\section*{Half-wave ruthenium phase layer: optical constants and transmission cost from measured phase and transmittance}

\subsection*{Problem (20 marks)}

A model ruthenium phase layer is deposited in four regions of different thickness. Light of vacuum wavelength $\lambda=13.5$ nm crosses each region once at normal incidence. The phase $\phi$ and the intensity transmittance $T$ are referred to a vacuum path of the same length. The readings below are made for this exercise, without interface reflections, and rounded as data are. The optical constants inferred from them therefore belong to the model layer.

\begin{center}
\begin{tabular}{cccc}
Region & Recorded thickness $d_j$ (nm) & $\phi_j$ (rad) & $T_j$ \\
\hline
1 & 20 & 1.07 & 0.726 \\
2 & 35 & 1.84 & 0.580 \\
3 & 50 & 2.66 & 0.452 \\
4 & 65 & 3.44 & 0.358
\end{tabular}
\end{center}

The standard uncertainty is $\sigma_\phi=0.02$ rad for each phase and $\varepsilon=1$\,\% of the reading for each transmittance, rounding included. These eight errors are independent. In addition, all true thicknesses equal $(1+s)d_j$ with one common unknown scale error $s$, of mean zero and standard deviation $\sigma_s=2$\,\%, independent of the other errors. The wavelength is taken as exact.

Conventions: fields vary as $e^{-i\omega t}$, the refractive index is $n=1-\delta+i\beta$ with $\delta,\beta>0$, and $\phi=-\arg(E/E_{\mathrm{vac}})$ is followed continuously from zero thickness.

\begin{enumerate}
\item[(a)] Relate $\phi$ and $T$ to $\delta$ and $\beta$, and find the transmittance of a layer with $\phi=\pi$. (5)
\item[(b)] Infer $\delta$ and $\beta$, and test the fit. (5)
\item[(c)] Infer the half-wave thickness, its transmittance and the ratio $f_2/f_1$ of the effective forward scattering factors, defined by $n=1-r_e\lambda^2N(f_1-if_2)/(2\pi)$ with $N$ atoms per volume and the classical electron radius $r_e$. (4)
\item[(d)] Derive the uncertainties of all inferred quantities. (6)
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Model.} In the layer the forward wave is $e^{2\pi i nz/\lambda}$. Division by the vacuum wave over the same thickness $d$ gives
\begin{equation}
\frac{E}{E_{\mathrm{vac}}}=e^{2\pi i(n-1)d/\lambda}
=e^{-2\pi i\delta d/\lambda}\,e^{-2\pi\beta d/\lambda}.
\label{field}
\end{equation}
The phase follows from the first factor, and the transmittance is the squared modulus:
\begin{equation}
\phi=\nu d,\quad \nu=\frac{2\pi\delta}{\lambda};\qquad
-\ln T=\mu d,\quad \mu=\frac{4\pi\beta}{\lambda}.
\label{slopes}
\end{equation}
Setting $\phi=\pi$ fixes the thickness, and inserting it in $T$ gives the cost of the phase shift:
\begin{equation}
d_\pi=\frac{\pi}{\nu}=\frac{\lambda}{2\delta},\qquad
T_\pi=e^{-\mu d_\pi}=e^{-\pi\mu/\nu}=e^{-2\pi\beta/\delta}.
\label{cost}
\end{equation}

\paragraph{(b) Inference of $\delta$ and $\beta$.} Both $\phi$ and $A=-\ln T$ are proportional to $d$. To first order the error of $A_j$ has standard deviation $\sigma_T/T=\varepsilon$, the same in every region, so each fit has equal weights. For the phase, the sum to be minimised is
\begin{equation}
\chi_\phi^2=\sum_j\frac{(\phi_j-\nu d_j)^2}{\sigma_\phi^2}.
\end{equation}
Its derivative with respect to $\nu$ vanishes at the first value below. The same step for $A$ gives the second:
\begin{equation}
\hat\nu=\frac{\sum_j d_j\phi_j}{S},\qquad
\hat\mu=\frac{\sum_j d_jA_j}{S},\qquad S=\sum_j d_j^2.
\label{fit}
\end{equation}
The data yield $\hat\nu=0.0530$ rad/nm and $\hat\mu=0.0158$ nm$^{-1}$. Inverting (\ref{slopes}),
\begin{equation}
\delta=\frac{\lambda\hat\nu}{2\pi}=0.1138,\qquad
\beta=\frac{\lambda\hat\mu}{4\pi}=0.0170.
\end{equation}

The minimum sums of squares are $\chi_\phi^2=1.12$ and $\chi_A^2=1.03$. Four readings less one fitted slope leave three degrees of freedom, hence an expected value of 3 for each sum. Both sums lie below it, so the scatter is compatible with the stated uncertainties and with lines through the origin.

\paragraph{(c) Half-wave layer.} Equation (\ref{cost}) gives
\begin{equation}
d_\pi=59.3\ \mathrm{nm},\qquad T_\pi=0.392.
\end{equation}
The thickness lies between those of regions 3 and 4, so it is reached by interpolation. The layer absorbs 60.8\,\% of the intensity in the pass that shifts the phase by $\pi$.

The readings of $\phi$ and $-\ln T$ both follow straight lines through the origin, and the phase line reaches $\pi$ between the two thickest regions, where the lower line gives $-\ln T_\pi=0.937$. Plotted against the recorded thickness are the four readings of each quantity and the fitted lines $\hat\nu d$ and $\hat\mu d$, at the fixed wavelength $\lambda=13.5$ nm.

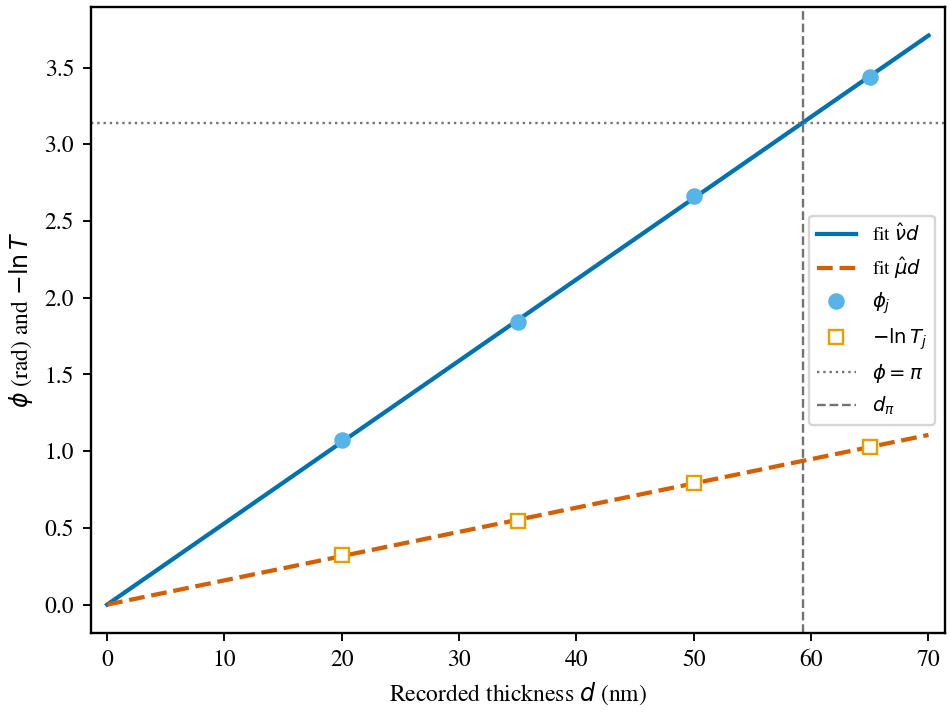

For a layer of one element with $N$ atoms per volume, the effective forward scattering factors $f_1,f_2$ are defined by
\begin{equation}
n=1-\frac{r_e\lambda^2N}{2\pi}\,(f_1-if_2),
\end{equation}
where $r_e$ is the classical electron radius. Comparison with $n=1-\delta+i\beta$ shows that $\delta$ and $\beta$ carry the same prefactor. It cancels in their ratio, so no density is needed:
\begin{equation}
\frac{f_2}{f_1}=\frac{\beta}{\delta}=0.149,\qquad T_\pi=e^{-2\pi f_2/f_1}.
\end{equation}

\paragraph{(d) Errors.} \emph{Independent reading errors.} The estimate $\hat\nu$ is linear in the $\phi_j$ with coefficients $d_j/S$. Its variance is therefore $\sigma_\phi^2\sum_j d_j^2/S^2=\sigma_\phi^2/S$, and likewise for $\hat\mu$. The relative uncertainties are
\begin{equation}
r_\nu=\frac{\sigma_\phi}{\hat\nu\sqrt S}=0.41\,\%,\qquad
r_\mu=\frac{\varepsilon}{\hat\mu\sqrt S}=0.69\,\%.
\end{equation}

\emph{Common scale error.} With true thicknesses $(1+s)d_j$, both fitted slopes must be divided by $1+s$. To first order $\delta$ and $\beta$ each change by the fraction $-s$, while $d_\pi=\pi/\nu$ changes by $+s$. Since $s$ is independent of the readings, variances add:
\begin{equation}
\frac{\sigma_\delta}{\delta}=\frac{\sigma_{d_\pi}}{d_\pi}=\sqrt{r_\nu^2+\sigma_s^2},\qquad
\frac{\sigma_\beta}{\beta}=\sqrt{r_\mu^2+\sigma_s^2}.
\label{abs}
\end{equation}

\emph{Transmission cost.} In $T_\pi=e^{-\pi\mu/\nu}$ the factor $1+s$ cancels. Differentiation gives
\begin{equation}
\frac{dT_\pi}{T_\pi}=-\frac{\pi\mu}{\nu}\left(\frac{d\mu}{\mu}-\frac{d\nu}{\nu}\right),
\end{equation}
and, because the errors of $\hat\mu$ and $\hat\nu$ from the readings are independent,
\begin{equation}
\sigma_{T_\pi}=T_\pi\,\frac{2\pi\beta}{\delta}\sqrt{r_\mu^2+r_\nu^2}=0.003.
\label{sigT}
\end{equation}
The relative uncertainty of $f_2/f_1$ is $\sqrt{r_\mu^2+r_\nu^2}=0.81\,\%$.

\emph{Correlation.} The shared error $s$ gives $\delta$ and $\beta$ the relative covariance $\mathrm{cov}(\delta,\beta)/(\delta\beta)=\sigma_s^2$. Propagation from $\delta$ and $\beta$ thus requires
\begin{equation}
\left(\frac{\sigma_{T_\pi}}{T_\pi}\right)^2=\left(\frac{2\pi\beta}{\delta}\right)^2
\left[\frac{\sigma_\delta^2}{\delta^2}+\frac{\sigma_\beta^2}{\beta^2}-2\sigma_s^2\right],
\end{equation}
which reduces to (\ref{sigT}) on inserting (\ref{abs}). An answer that omits the covariance obtains 0.011, too large by a factor of 3.6, and loses two marks.

\paragraph{Final answers} (one standard uncertainty):
\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Uncertainty \\
\hline
$\delta$ & 0.1138 & 0.0023 \\
$\beta$ & 0.0170 & 0.0004 \\
$d_\pi$ (nm) & 59.3 & 1.2 \\
$f_2/f_1$ & 0.1491 & 0.0012 \\
$T_\pi$ & 0.392 & 0.003
\end{tabular}
\end{center}